How many ALD cycles does one monolayer of WSe₂ need?

QUESTION

I am planning the growth of a single WSe₂ layer by atomic layer deposition from WCl₆ and H₂Se. One cycle is a WCl₆ pulse, a purge, an H₂Se pulse and a purge. For planning I assume that every cycle leaves q = 1.5 W atoms per nm² on the surface.

I have a formula saying that a hexagonal MX₂ monolayer with lattice constant a needs at least

    2 / (√3 a² q)

cycles. Where does the factor 2/√3 come from, and why does it say "at least"? I keep gaining or losing a factor of two, so I would like to see two derivations that do not lean on each other.

ANSWER

Short version: the monolayer holds σ = 2/(√3 a²) metal atoms per area, and N cycles supply Nq. Closing the layer therefore requires

    N ≥ σ/q = 2 / (√3 a² q).

Since N is a whole number, the smallest possible value is ⌈σ/q⌉, the quotient rounded up. For your WSe₂ numbers the quotient is 7.15, so you need at least 8 cycles.

Conventions

• a is the distance between neighbouring metal atoms in the layer.
• σ is the number of metal atoms per area in one complete monolayer.
• q is the net number of metal atoms per area that one cycle adds, counted after its last purge. It refers to the same flat substrate area as σ.
• "Closed" means that every metal site of the first monolayer is filled.
• The substrate starts without metal atoms of the film.

DERIVATION 1: unit cell and final inventory

Step 1. Place the metal atoms at the points m a₁ + n a₂, with m and n integers and

    a₁ = a (1, 0),   a₂ = a (1/2, √3/2).

Both vectors have length a, and the angle between them is π/3. They span a rhombus of area

    A_c = |a₁ₓ a₂ᵧ − a₁ᵧ a₂ₓ| = a · (√3/2) a = (√3/2) a².

Step 2. Each rhombus has four corner atoms. The corner angles add up to 2π, so the four corners together contribute one whole atom. A patch of K cells thus has area K A_c and holds K metal atoms:

    σ = K / (K A_c) = 1/A_c = 2 / (√3 a²).

This is where a factor of two can slip. The rhombus consists of two equilateral triangles, each of area (√3/4) a². Using one triangle as the cell would double σ.

Step 3. Now count atoms after the last cycle. On a substrate area A, N cycles have left N q A metal atoms. Let B ≥ 0 be the number of these that sit outside the first monolayer, for example in a second layer. If the first monolayer is closed, it contains σA atoms, so

    N q A = σA + B ≥ σA.

Dividing by qA gives

    N ≥ σ/q = 2 / (√3 a² q).

The words "at least" come from B: each atom outside the first layer has been paid for in cycles but fills no first-layer site.

Step 4. The rounded-up bound can be reached. Suppose every arriving metal atom takes a first-layer site as long as one is open. After n cycles the filled fraction is then the smaller of 1 and nq/σ. It first equals 1 at n = ⌈σ/q⌉.

DERIVATION 2: distances and layer filling

This route uses no unit-cell area. It obtains σ from the distances between atoms and then follows the first layer cycle by cycle.

Step 1. Put the origin on a metal atom. To reach another one, go m steps of length a along one row and n steps along a row at angle π/3 to it. The law of cosines gives the squared distance

    r² = a² (m² + mn + n²).

Step 2. Let M(ρ) be the number of metal atoms within distance ρ of the origin. The density is the limit of M(ρ)/(πρ²) for large ρ, which exists because the pattern is periodic. To evaluate it, define a smooth count with a parameter s > 0:

    J(s) = (s/π) Σ exp(−s r²),

where the sum runs over all integers m and n. I claim that J(s) → σ as s → 0.

To see this, write each term as

    exp(−s r²) = ∫ from r to ∞ of 2sρ exp(−sρ²) dρ.

Summing over the atoms turns the lower limits into the count M(ρ). With t = sρ²,

    J(s) = ∫ from 0 to ∞ of exp(−t) · (s/π) M(√(t/s)) dt.

For fixed t > 0 and s → 0, the factor (s/π) M(√(t/s)) tends to σt. Limit and integral may be exchanged for the following reason. No two atoms are closer than a, so discs of radius a/2 around them do not overlap, and hence M(ρ) ≤ (1 + 2ρ/a)². For s ≤ 1/a² this keeps the integrand below (2/(πa²)) (1 + 4t) exp(−t), which has a finite integral. Therefore

    J(s) → σ ∫ from 0 to ∞ of t exp(−t) dt = σ.

Step 3. Evaluate the same limit from the distances. Set h = a√s, x = hm and y = hn. Then

    J(s) = (1/(πa²)) · h² Σ exp(−(x² + xy + y²)).

The points (x, y) form a square grid of spacing h, so h² times the sum is a Riemann sum. Because x² + xy + y² ≥ (x² + y²)/2, its tails are bounded by those of a Gaussian. As h → 0 it tends to

    ∫∫ exp(−(x² + xy + y²)) dx dy

over the whole plane. Completing the square,

    x² + xy + y² = (x + y/2)² + (3/4) y².

The x integral gives √π and the y integral gives √(4π/3), so the double integral equals 2π/√3. Hence

    σ = (1/(πa²)) · 2π/√3 = 2 / (√3 a²).

You can check this numerically without taking a limit. For s = 1/(2a²), the terms with m and n from −10 to 10 give a² J = 1.15470, while 2/√3 = 1.15470.

Step 4. Let θₙ be the filled fraction of first-layer metal sites after n cycles, with θ₀ = 0. In cycle n, let a share fₙ of the newly deposited metal atoms enter the first layer, where 0 ≤ fₙ ≤ 1. Then

    θₙ − θₙ₋₁ = fₙ q/σ ≤ q/σ.

Adding these inequalities from cycle 1 to cycle N gives

    θ_N ≤ N q/σ.

Closure means θ_N = 1, so N ≥ σ/q = 2/(√3 a² q), as before. Here "at least" comes from the shares fₙ: whenever one of them is below 1, that cycle fills less than the fraction q/σ of the layer.

WHAT EACH ROUTE ASSUMES

Both routes assume:
• a flat, complete monolayer whose metal atoms form a triangular lattice of spacing a;
• the same net q in every cycle.

The second point is easy to relax. If cycle k adds qₖ, both arguments go through with Nq replaced by the sum q₁ + … + q_N. The condition becomes q₁ + … + q_N ≥ σ.

Derivation 1 also assumes:
• that the layer can be divided into repeated cells with one metal atom each;
• that the final inventory is N q A. It does not matter where an atom first landed, so atoms may move between layers during growth.

Derivation 2 also assumes:
• that the density is the large-disc limit of the atom count, with the distances of Step 1;
• that the first layer gains metal atoms from the current cycle's deposit alone. Atoms that drop into it later from a higher layer are not covered by the inequality for a single cycle. The inventory argument of Derivation 1 does cover them.

YOUR NUMBERS

For 2H-WSe₂ the compiled lattice constant at 300 K is a = 3.282 Å (arXiv:1605.07067). I take this bulk value for the monolayer as well, which is a premise of the estimate. Then

    σ = 10.7 W atoms per nm².

With your assumed q = 1.5 per nm², one cycle supplies a fraction q/σ = 0.140 of a monolayer. The quotient σ/q is 7.15, which rounds up to 8 cycles. These cycles supply 12 W atoms per nm², so a surplus of 1.28 per nm² must sit outside the closed layer. The cycle number inherits your assumed q; it is a result of this model, not a measured property of the process.

If you have a thickness per cycle instead

Here is a second place where a factor of two can enter. The 2H cell has height c and contains two layers, hence two W atoms in the volume (√3/2) a² c. If g is the film thickness per cycle, calculated with this bulk atomic density, then

    g = q · (√3/4) a² c.

One layer has the thickness c/2, and

    (c/2)/g = 2 / (√3 a² q),

the same bound again. Dividing c by g would give the count for two layers. With the compiled c = 12.96 Å from the same source, your q corresponds to g = 0.907 Å per cycle.

How far above the bound can you end up?

Take a simple model of random landing. In each cycle, the share of W atoms that enters the first layer equals the fraction still open at the start of that cycle. The rest stays on top. So fₙ = 1 − θₙ₋₁, and

    1 − θₙ = (1 − q/σ)(1 − θₙ₋₁),   which gives   θₙ = 1 − (1 − q/σ)ⁿ.

For 0 < q < σ this stays below 1 at every finite n, so the model never closes the layer completely. To reach a filled fraction θ it needs

    n ≥ ln(1 − θ) / ln(1 − q/σ).

For a target of θ = 0.95, your numbers give 20 cycles. By then the surface has received 2.80 monolayers' worth of W, although the first layer still has gaps. The bound of 8 cycles is reached if W atoms fill the first layer before they start a second one.

The curve for random landing climbs ever more steeply as the target θ approaches 1, while the line for W atoms that fill the first layer first only rises towards σ/q = 7.15. Plotted is the number of cycles needed to reach θ, before rounding up, with q = 1.5 per nm² and a = 3.282 Å held fixed. At θ = 0.95 the two cases need 19.9 and 6.79 cycles.

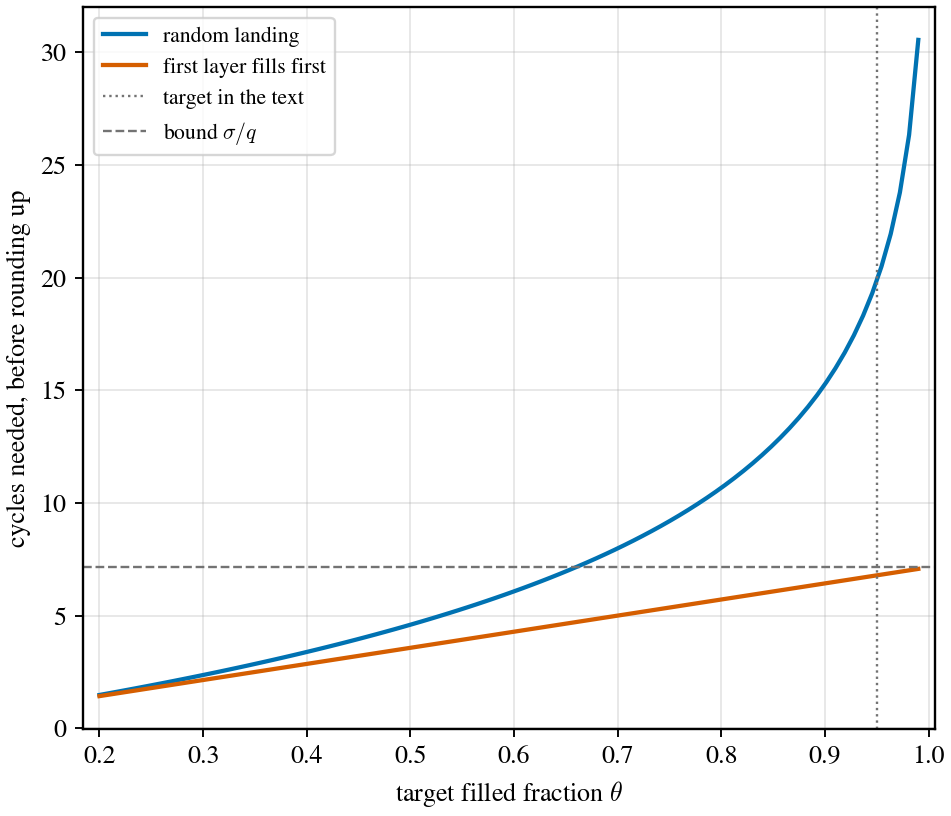

